# Plasmon dispersion of the electron gas in the random phase approximation

## Model and conventions

I take electrons of mass $m$ and charge $-e$ in three dimensions, on a rigid, uniform, neutralising background, at zero temperature. Both spin states are filled up to the Fermi wave number $k_F$. The one-electron energy is $E_k=\hbar^2k^2/2m$, the interaction is the instantaneous Coulomb one, and the units are SI:

$$n=\frac{k_F^3}{3\pi^2},\qquad v_F=\frac{\hbar k_F}{m},\qquad E_F=\frac{mv_F^2}{2},\qquad V_q=\frac{e^2}{\varepsilon_0q^2},\qquad \omega_p^2=\frac{ne^2}{\varepsilon_0m}.$$

A disturbance varies as $e^{i(qx-\omega t)}$ with $q>0$ and is kept to first order in its amplitude. Response functions are retarded, so a real frequency in a denominator means $\omega+i0$. I define a recoil velocity $v_r$, a recoil frequency $\omega_q$ and three pure numbers:

$$v_r=\frac{\hbar q}{2m},\qquad \omega_q=qv_r,\qquad Q=\frac{qv_F}{\omega_p},\qquad \gamma=\frac{\hbar\omega_p}{4E_F},\qquad z=\frac{q}{2k_F}=\frac{v_r}{v_F}=\gamma Q .$$

I want the frequency $\omega_{\rm pl}(q)$ of the self-sustained density oscillation through order $q^4$, and the wave number at which it meets the continuum of electron–hole pairs. Route A finds the mode as a pole of the screened interaction. Route B finds it from real-space equations of motion for the density, the current and the higher velocity moments, and borrows no result from route A.

## Route A: ring diagrams and the pole of the screened interaction

### The bubble

On the imaginary energy axis the free propagator is $G_0(\mathbf k,i\eta)=1/(i\eta-\xi_k)$, with $\xi_k=E_k-E_F$. The random phase approximation (RPA) takes as the irreducible polarisation a single loop of two such propagators:

$$\chi_0(q,i\Omega)=2\int\frac{d^3k}{(2\pi)^3}\int\frac{d\eta}{2\pi}\,G_0(\mathbf k,i\eta)\,G_0(\mathbf k+\mathbf q,i\eta+i\Omega).$$

The factor 2 counts spin. The sign convention is that a total potential energy $U$ induces the density $\delta n=\chi_0U$.

I split the product into partial fractions,

$$\frac{1}{(i\eta-\xi_1)(i\eta+i\Omega-\xi_2)}=\frac{1}{i\Omega+\xi_1-\xi_2}\left[\frac{1}{i\eta-\xi_1}-\frac{1}{i\eta+i\Omega-\xi_2}\right].$$

With symmetric limits, $\int(d\eta/2\pi)\,(i\eta-\xi)^{-1}=-\tfrac12\,\mathrm{sgn}\,\xi=f-\tfrac12$, where the occupation $f$ is 1 inside the Fermi sphere and 0 outside. The shift by $\Omega$ leaves this integral unchanged, so the bracket integrates to $f_1-f_2$. Continuing $i\Omega\to\hbar\omega+i0$ gives

$$\chi_0(q,\omega)=2\int\frac{d^3k}{(2\pi)^3}\,\frac{f_{\mathbf k}-f_{\mathbf k+\mathbf q}}{\hbar\omega+E_{\mathbf k}-E_{\mathbf k+\mathbf q}}. \tag{1}$$

In the term with $f_{\mathbf k+\mathbf q}$ I substitute $\mathbf k\to\mathbf k-\mathbf q$, so that both terms run over the occupied sphere. With $u=\hbar k_x/m$ the velocity along $\mathbf q$, the energy differences are $E_{\mathbf k\pm\mathbf q}-E_{\mathbf k}=\hbar(\pm qu+\omega_q)$. Hence

$$\chi_0=\frac n\hbar\left\langle\frac{1}{\omega-qu-\omega_q}-\frac{1}{\omega-qu+\omega_q}\right\rangle=\frac{nq^2}{m}\left\langle\frac{1}{(\omega-qu)^2-\omega_q^2}\right\rangle, \tag{2}$$

where the angle brackets average over the Fermi sphere and I have used $2\omega_q/\hbar=q^2/m$.

The slice of the sphere at $u=v_Fs$ is a disc with area proportional to $1-s^2$. The normalised weight of $s$ is therefore $p(s)=\tfrac34(1-s^2)$ for $|s|\le1$, and zero outside. Odd moments vanish, and

$$\langle u^2\rangle=\tfrac15v_F^2,\qquad \langle u^4\rangle=\tfrac{3}{35}v_F^4. \tag{3}$$

### The ring sum

Chains of bubbles joined by Coulomb lines obey the Dyson equation $W=V_q+V_q\chi_0W$. Its solution is $W=V_q/\epsilon$ with $\epsilon=1-V_q\chi_0$. Since $V_q\,nq^2/m=\omega_p^2$, the dielectric function is

$$\epsilon(q,\omega)=1-\omega_p^2\left\langle\frac{1}{(\omega-qu)^2-\omega_q^2}\right\rangle. \tag{4}$$

An external potential energy $U_{\rm ext}$ produces the total $U=U_{\rm ext}/\epsilon$. At a zero of $\epsilon$, which is a pole of $W$, a finite $U$ exists without a source. This is my definition of the plasmon in route A.

### Where the zero lies

Applying $\mathrm{Im}\,(x+i0)^{-1}=-\pi\delta(x)$ to the first form of (2) gives

$$\mathrm{Im}\,\epsilon=\frac{\pi\omega_p^2}{2\omega_q\,qv_F}\left[p\!\left(\frac{\omega-\omega_q}{qv_F}\right)-p\!\left(\frac{\omega+\omega_q}{qv_F}\right)\right].$$

This is positive just below the frequency

$$\omega_+(q)=qv_F+\omega_q \tag{5}$$

and zero above it. So $\omega_+$ is the upper edge of the pair continuum. It belongs to an electron that starts on the Fermi surface and moves along $\mathbf q$.

For $\omega>\omega_+$ the denominator in (4) is the product of $\omega-qu-\omega_q$ and $\omega-qu+\omega_q$. Both factors are positive and increase with $\omega$ for every occupied state. Thus $\epsilon$ is real there and rises strictly from $\epsilon(q,\omega_+)$ towards 1. If $\epsilon(q,\omega_+)<0$ there is one zero above the continuum, simple and undamped. Otherwise there is none.

For numerical work I need (4) in closed form. For $x>1$, polynomial division gives

$$\int_{-1}^{1}\frac{p(s)\,ds}{x-s}=\frac34\,[g(x)+2x],\qquad g(x)=(1-x^2)\ln\frac{x+1}{x-1}.$$

I use this at $x=\nu\mp z$, with $\nu=\omega/qv_F$, in the two terms of (2). The result is the Lindhard function above the continuum:

$$\epsilon=1+\frac{3}{Q^2}\left[\frac12+\frac{g(\nu+z)-g(\nu-z)}{8z}\right],\qquad \nu>1+z. \tag{6}$$

### Long wavelengths

For $\omega>\omega_+$ each fraction in (2) is a convergent geometric series in $(qu\pm\omega_q)/\omega$. Because $\omega_q$ is of order $q^2$, the expansion through $q^4$ is

$$\frac{1}{(\omega-qu)^2-\omega_q^2}=\frac1{\omega^2}\left[1+\frac{2qu}{\omega}+\frac{3q^2u^2}{\omega^2}+\frac{4q^3u^3}{\omega^3}+\frac{5q^4u^4}{\omega^4}+\frac{\omega_q^2}{\omega^2}+\dots\right].$$

Averaging with (3) removes the odd powers:

$$\epsilon=1-\frac{\omega_p^2}{\omega^2}\left[1+\frac35\frac{q^2v_F^2}{\omega^2}+\frac{\omega_q^2}{\omega^2}+\frac37\frac{q^4v_F^4}{\omega^4}+O(q^6)\right]. \tag{7}$$

At $q=0$ the zero is $\omega=\omega_p$, where $\partial\epsilon/\partial\omega=2/\omega_p\ne0$. The function is analytic in $q^2$ and $\omega$ near that point, so the implicit function theorem makes $\omega_{\rm pl}^2$ a power series in $q^2$. I write the condition $\epsilon=0$ as

$$\omega^2=\omega_p^2+\frac{\omega_p^2}{\omega^2}\left(\frac35q^2v_F^2+\omega_q^2\right)+\frac37\frac{\omega_p^2}{\omega^4}\,q^4v_F^4+O(q^6).$$

The first iteration gives $\omega^2=\omega_p^2+\tfrac35q^2v_F^2$, so that $\omega_p^2/\omega^2=1-\tfrac35Q^2+O(Q^4)$. Putting this back produces the term $-\tfrac9{25}q^4v_F^4/\omega_p^2$. With $\tfrac37-\tfrac9{25}=\tfrac{12}{175}$ I obtain

$$\boxed{\;\omega_{\rm pl}^2=\omega_p^2+\frac35v_F^2q^2+\left(\frac{12}{175}\frac{v_F^4}{\omega_p^2}+\frac{\hbar^2}{4m^2}\right)q^4+O(q^6).\;} \tag{8}$$

In reduced variables $\omega_q/\omega_p=\gamma Q^2$, and the square root of (8) is

$$\frac{\omega_{\rm pl}}{\omega_p}=1+\frac3{10}Q^2+\left(\frac{\gamma^2}{2}-\frac{3}{280}\right)Q^4+O(Q^6). \tag{9}$$

The quadratic term is a shift of $3v_F^2q^2/10\omega_p$ in frequency. Substituting $v_F^2=2E_F/m$ defines the dispersion coefficient $\alpha$:

$$\omega_{\rm pl}=\omega_p+\alpha\,\frac{\hbar q^2}{m}+O(q^4),\qquad \alpha=\frac{3E_F}{5\hbar\omega_p}. \tag{10}$$

### The end of the branch

The mode reaches the continuum when $\epsilon(q,\omega_+)=0$, and I evaluate this from (4) without expanding. At $\omega=\omega_+$ the denominator is $q^2v_F^2(1-s)(1-s+2z)$. The factor $1-s$ cancels against the weight $p(s)$, which leaves

$$\epsilon(q,\omega_+)=1-\frac{h(z)}{Q^2},\qquad h(z)=\frac34\int_{-1}^1\frac{(1+s)\,ds}{1-s+2z}=\frac32\left[(1+z)\ln\left(1+\frac1z\right)-1\right].$$

The integral shows that $h$ falls strictly from infinity to zero as $z$ runs over the positive axis. The equation $Q^2=h(\gamma Q)$ therefore has one root $Q_c$. The undamped mode exists for $Q<Q_c$, that is, for $q$ below

$$q_c=\frac{\omega_p}{v_F}\sqrt{h\!\left(\frac{q_c}{2k_F}\right)}. \tag{11}$$

Replacing the mode by $\omega_p$ and the edge by $qv_F$ would give the estimate $q_c\approx\omega_p/v_F$. Equation (11) supplies the factor by which the true crossing of the RPA branch differs from it. The factor is 1 when $h(\gamma)=1$, which happens at $\gamma$ = 0.480. It exceeds 1 for smaller $\gamma$ and lies below 1 for larger $\gamma$. Since $\gamma\propto n^{-1/6}$, high density means $\gamma\to0$. In that limit $h(\gamma Q)$ diverges at every fixed $Q$, so $q_cv_F/\omega_p$ grows without bound.

## Route B: equations of motion in real space

### The density matrix in the Hartree field

I start again, now from occupied spin orbitals $\phi_a(\mathbf r,t)$. Each moves in the potential energy $U$ created by the density disturbance itself:

$$i\hbar\,\partial_t\phi_a=\left(-\frac{\hbar^2\nabla^2}{2m}+U\right)\phi_a,\qquad \nabla^2U=-\frac{e^2}{\varepsilon_0}\,\delta n .$$

The background cancels the potential of the mean density. In this route the plasmon is a solution of the linearised equations with $\delta n\ne0$ and no external field.

The density matrix $\rho(\mathbf r_1,\mathbf r_2)=\sum_a\phi_a(\mathbf r_1)\phi_a^*(\mathbf r_2)$ obeys

$$i\hbar\,\partial_t\rho=-\frac{\hbar^2}{2m}(\nabla_1^2-\nabla_2^2)\rho+[U(\mathbf r_1)-U(\mathbf r_2)]\,\rho .$$

In terms of the midpoint and the separation of the two points, $\nabla_1^2-\nabla_2^2$ is twice the scalar product of the two gradients. For a wave along $x$, nothing depends on the transverse coordinates of the midpoint, so the transverse part of that product drops out. I may then set the transverse separation to zero. Writing $x_1=x+y/2$ and $x_2=x-y/2$, where $y$ is the separation along the wave, I have

$$\partial_t\rho+\partial_xD\rho=-\frac i\hbar\left[U\!\left(x+\frac y2\right)-U\!\left(x-\frac y2\right)\right]\rho,\qquad D=\frac{\hbar}{im}\,\partial_y. \tag{12}$$

Acting on a plane-wave orbital, $D$ returns its velocity along $x$. I therefore define the velocity moments

$$M_j(x,t)=D^j\rho\,\big|_{y=0}.$$

Here $M_0$ is the density, $M_1$ is the particle current, and $mM_2$ is the flux of $x$-momentum along $x$, which I call $P_{xx}$.

### The undisturbed state

For the filled Fermi sphere, the angular average of a plane wave is $\sin(ky)/ky$. With $\kappa=k_Fy$,

$$\rho_0(y)=\frac1{\pi^2}\int_0^{k_F}k^2\,\frac{\sin ky}{ky}\,dk=3n\,\frac{\sin\kappa-\kappa\cos\kappa}{\kappa^3}=n\left(1-\frac{\kappa^2}{10}+\frac{\kappa^4}{280}-\dots\right). \tag{13}$$

The curvature at $y=0$ gives the equilibrium pressure $P_0=mD^2\rho_0|_{y=0}=\tfrac15nmv_F^2$.

### The chain of moment equations

I put $\rho=\rho_0+\delta\rho(y)\,e^{i(qx-\omega t)}$ and let $U$ now denote the amplitude of the potential energy. The difference of potentials in (12) becomes $2iU\sin(qy/2)$ times the wave factor. To first order,

$$\omega\,\delta\rho-qD\,\delta\rho=\frac{2iU}{\hbar}\,\sin\frac{qy}{2}\;\rho_0(y).$$

Applying $D^j$ and setting $y=0$ gives

$$\omega\,\delta M_j=q\,\delta M_{j+1}+\frac{nqU}{m}\,\sigma_j,\qquad \sigma_j=\frac{2im}{n\hbar q}\,D^j\!\left[\sin\frac{qy}{2}\,\rho_0(y)\right]_{y=0}. \tag{14}$$

The function in square brackets is odd in $y$, so $\sigma_j=0$ for even $j$. For odd $j$ I need its Taylor series, which follows from (13):

$$\frac{\rho_0}{n}\sin\frac{qy}{2}=\frac q2\left[y-\left(\frac35k_F^2+\frac{q^2}{4}\right)\frac{y^3}{3!}+\left(\frac37k_F^4+\frac{k_F^2q^2}{2}+\frac{q^4}{16}\right)\frac{y^5}{5!}-\dots\right].$$

Each factor $D^2=-(\hbar/m)^2\partial_y^2$ removes one alternating sign and turns wave numbers into velocities:

$$\sigma_1=1,\qquad \sigma_3=\tfrac35v_F^2+v_r^2,\qquad \sigma_5=\tfrac37v_F^4+2v_F^2v_r^2+v_r^4. \tag{15}$$

The member $j=0$ of (14) is the continuity equation, and $j=1$ is the balance of momentum.

Every even member reads $\omega\,\delta M_{2l}=q\,\delta M_{2l+1}$, and I use it to eliminate the odd moment from the member that follows. Poisson's equation gives $U=e^2\delta n/\varepsilon_0q^2$, so that $nq^2U/m=\omega_p^2\,\delta n$. For the ratios $\mu_j=\delta M_j/\delta n$ the chain becomes

$$\omega^2\mu_{2l}=q^2\mu_{2l+2}+\omega_p^2\,\sigma_{2l+1},\qquad \mu_0=1. \tag{16}$$

Its first three members are

$$\omega^2=\omega_p^2+q^2\mu_2,$$

$$\omega^2\mu_2=\omega_p^2\left(\tfrac35v_F^2+v_r^2\right)+q^2\mu_4,$$

$$\omega^2\mu_4=\omega_p^2\left(\tfrac37v_F^4+2v_F^2v_r^2+v_r^4\right)+q^2\mu_6.$$

### Solving the chain by orders

Each moment couples to the next one through a factor $q^2$. I look for the solution in which $\mu_2$, $\mu_4$ and $\mu_6$ stay bounded as $q\to0$, and I solve order by order.

At order $q^0$ the first member gives $\omega^2=\omega_p^2$. The $1/q^2$ of the Coulomb potential has cancelled the two powers of $q$ from the continuity and momentum equations, which is why this frequency is finite.

At the next order I put $\omega^2=\omega_p^2$ in the second member and find $\mu_2=\tfrac35v_F^2+O(q^2)$. The first member then gives

$$\omega^2=\omega_p^2+\tfrac35v_F^2q^2+O(q^4).$$

In terms of the momentum flux this says $\delta P_{xx}=\tfrac35mv_F^2\,\delta n$, or $\delta P_{xx}/P_0=3\,\delta n/n$. The quadratic dispersion is thus the restoring force of a longitudinal pressure that responds with exponent 3.

For the order $q^4$, the third member gives $\mu_4=\tfrac37v_F^4+O(q^2)$. I insert this in the second member, together with $\omega_p^2/\omega^2=1-\tfrac35q^2v_F^2/\omega_p^2+O(q^4)$ from the preceding order:

$$\mu_2=\frac35v_F^2+v_r^2+\left(\frac37-\frac9{25}\right)\frac{q^2v_F^4}{\omega_p^2}+O(q^4).$$

Then $\omega^2=\omega_p^2+q^2\mu_2$, with $v_r=\hbar q/2m$, becomes

$$\omega^2=\omega_p^2+\frac35v_F^2q^2+\left(\frac{12}{175}\frac{v_F^4}{\omega_p^2}+\frac{\hbar^2}{4m^2}\right)q^4+O(q^6). \tag{17}$$

This agrees with (8) term by term, so it also yields (9) and the coefficient $\alpha$ of (10). The term $\hbar^2q^4/4m^2$ has come from the cubic term of $\sin(qy/2)$, that is, from the variation of the force across the separation $y$ of the density matrix.

## What each route assumes

**Both routes** rest on the model stated at the start: a uniform and rigid background, one parabolic band, a Fermi sphere at zero temperature, an instantaneous Coulomb interaction and a disturbance of first order. The Fermi sphere enters the $q^2$ term through its mean square velocity along the wave, and the $q^4$ term through the mean fourth power as well.

**Route A** adds three premises.

1. The irreducible polarisation is one bubble of free propagators, with no self-energy insertion and no interaction line between the electron and the hole.
2. The mode is a zero of the retarded $\epsilon$ above the pair continuum.
3. For the series (7), the frequency satisfies $\omega>qv_F+\omega_q$, and the truncation to (8) is an expansion about $q=0$.

The closed form (6), the uniqueness and lack of damping of the mode, and the cutoff (11) follow from the first two premises. They therefore hold in the RPA along the whole branch, whatever the accuracy of the truncated series.

**Route B** adds two premises.

1. The orbitals evolve in the Hartree potential, with no exchange term, correlation potential or collision term in (12).
2. The ratios $\mu_2$, $\mu_4$ and $\mu_6$ stay bounded as $q\to0$.

It uses neither propagators nor pair energies, and it needs the undisturbed state through the term $y^4$ of (13). Being an expansion about $q=0$, the solution (17) does not locate the end of the branch.

Route B imposes no equation of state, and the coefficient $\tfrac35$ depends on this. Suppose I had closed the chain by requiring a locally isotropic Fermi sphere, so that $P_{xx}=P_0\propto n^{5/3}$ at the local density. Then $\delta P_{xx}=\tfrac53(P_0/n)\,\delta n=\tfrac13mv_F^2\,\delta n$, and the coefficient would be $\tfrac13$. That closure contradicts the member $l=1$ of (16), which gives $\tfrac35$.

**The two sets of premises are compatible.** To see this I write $\rho_0=n\langle e^{imuy/\hbar}\rangle$ and split the sine in (14) into exponentials:

$$\sigma_j=\frac{\left\langle(u+v_r)^j-(u-v_r)^j\right\rangle}{2v_r}.$$

The mean value theorem gives $|\sigma_j|\le j\,(v_F+v_r)^{j-1}$. Consequently the series

$$\mu_{2l}=\frac{\omega_p^2}{\omega^2}\sum_{k=0}^\infty\left(\frac q\omega\right)^{2k}\sigma_{2l+2k+1}$$

converges for $\omega>q(v_F+v_r)=\omega_+$. Substitution shows that it satisfies the recursion (16), and it stays bounded as $q\to0$ with $\omega\to\omega_p$. The solution that route B presupposes therefore exists.

For $l=0$ the two geometric series can be summed, and the normalisation $\mu_0=1$ becomes

$$1=\frac{\omega_p^2}{2\omega_q}\left\langle\frac1{\omega-qu-\omega_q}-\frac1{\omega-qu+\omega_q}\right\rangle .$$

This is $\epsilon=0$ with the $\epsilon$ of (4). The ring sum and the linearised Hartree motion thus define the same branch to all orders in $q$. Their agreement checks the algebra. It does not test the exchange and correlation terms, which both omit.

## Energy loss dispersion of a model wiring metal

I model the interior of a metal line as this electron gas, with the free-electron mass and an assumed density of 2 × 10²³ cm⁻³. All the numbers below belong to that model.

| Quantity | Value |
|---|---|
| $k_F$ | 18.1 nm⁻¹ |
| $E_F$ | 12.5 eV |
| $\hbar\omega_p$ | 16.6 eV |
| $\gamma$ | 0.333 |
| $\alpha$ | 0.451 |
| $\omega_p/v_F$ | 12.0 nm⁻¹ |
| $q_c$ from (11) | 13.2 nm⁻¹ |

At this density the cutoff is 1.10 times the estimate $\omega_p/v_F$.

For a fast electron that scatters once in the bulk through the instantaneous Coulomb interaction, the first Born approximation makes the probability of transferring $\hbar q$ and $\hbar\omega$ proportional to $q^{-2}\,\mathrm{Im}(-1/\epsilon)$. Above the continuum, the simple zero of $\epsilon$ gives

$$\mathrm{Im}\left(-\frac1\epsilon\right)=\frac{\pi\,\delta(\omega-\omega_{\rm pl})}{\partial\epsilon/\partial\omega}.$$

The loss spectrum at fixed $q<q_c$ therefore has a line at $\hbar\omega_{\rm pl}(q)$. I compute its position from the parabola (10), from the square root of the quartic form (8), and from the zero of (6). From that zero I also form the coefficient that a single loss line would imply if it were read as a parabola:

$$\alpha_{\rm eff}(q)=\frac{m\,(\omega_{\rm pl}-\omega_p)}{\hbar q^2}=\alpha\left[1+\left(\frac{5\gamma^2}{3}-\frac1{28}\right)Q^2+O(Q^4)\right]. \tag{18}$$

The expansion follows from (9), and the coefficient of $Q^2$ in the bracket is 0.149 for the model.

| $q$ (nm⁻¹) | Edge $\hbar\omega_+$ (eV) | Parabola (eV) | Quartic form (eV) | Zero of $\epsilon$ (eV) | $\alpha_{\rm eff}$ |
|---|---|---|---|---|---|
| 3 | 4.48 | 16.92 | 16.92 | 16.92 | 0.455 |
| 6 | 9.64 | 17.84 | 17.88 | 17.90 | 0.470 |
| 9 | 15.49 | 19.39 | 19.58 | 19.71 | 0.503 |
| 12 | 22.03 | 21.55 | 22.11 | 22.86 | 0.570 |
| 13.2 (cutoff) | 24.84 | 22.59 | 23.36 | 24.84 | 0.620 |

To turn the cutoff into a scattering angle $\theta$, I use momentum conservation, $q^2=(k_0-k_1)^2+4k_0k_1\sin^2(\theta/2)$. The beam wave numbers $k_0$ before and $k_1$ after the loss follow from $\hbar ck=\sqrt{T(T+2mc^2)}$, with $T$ the kinetic energy. For an incident energy of 100 keV, the line meets the continuum at $\theta$ = 0.00778 rad.

The parabola lies below the zero of $\epsilon$ by 0.30 % at 6 nm⁻¹ and by 9.1 % at the cutoff. Correspondingly, $\alpha_{\rm eff}$ rises from row to row and ends at 1.38 times $\alpha$. To extract the coefficient $3E_F/5\hbar\omega_p$ from the loss lines of this model, I must therefore extrapolate $\alpha_{\rm eff}$ to $q=0$, using its linear dependence on $q^2$ at small $q$ in (18).

As the wave number $q$ runs up to the cutoff at the fixed density of 2 × 10²³ cm⁻³, I plot the three forms of the line position together with the continuum edge $\hbar\omega_+$. All three start from $\hbar\omega_p$ = 16.6 eV and are indistinguishable at small $q$; at larger $q$ the parabola falls below the zero of $\epsilon$ first, and the quartic form follows. The edge rises more steeply than the mode and meets the zero of $\epsilon$ at $q_c$ = 13.2 nm⁻¹ and 24.84 eV, where the undamped branch ends.

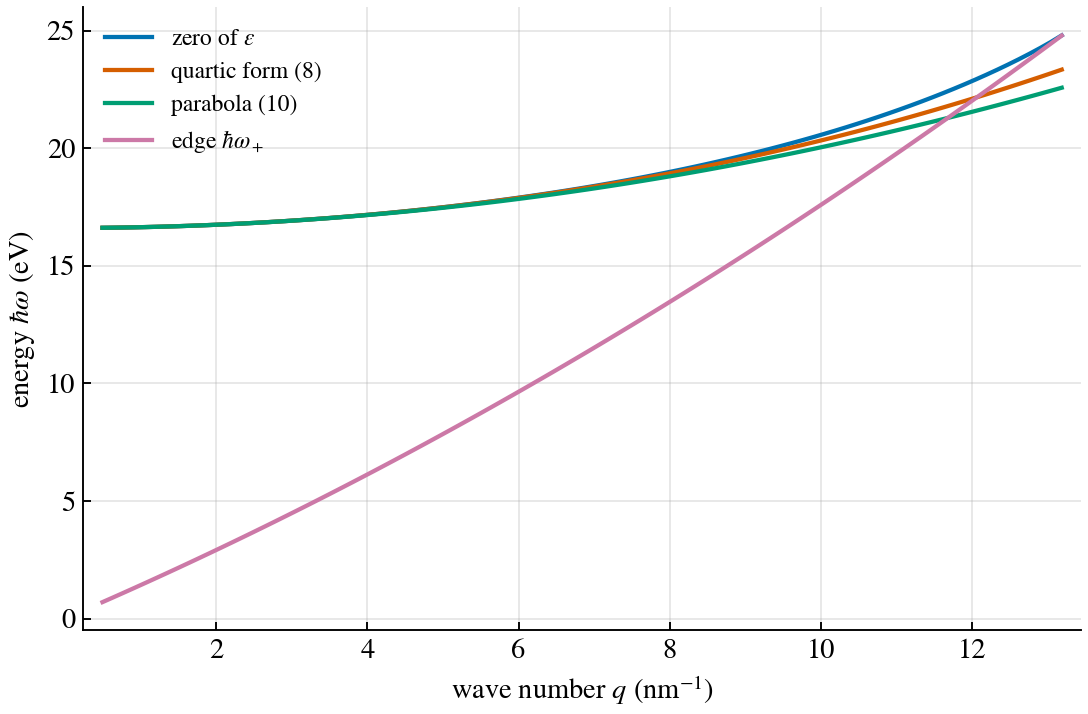

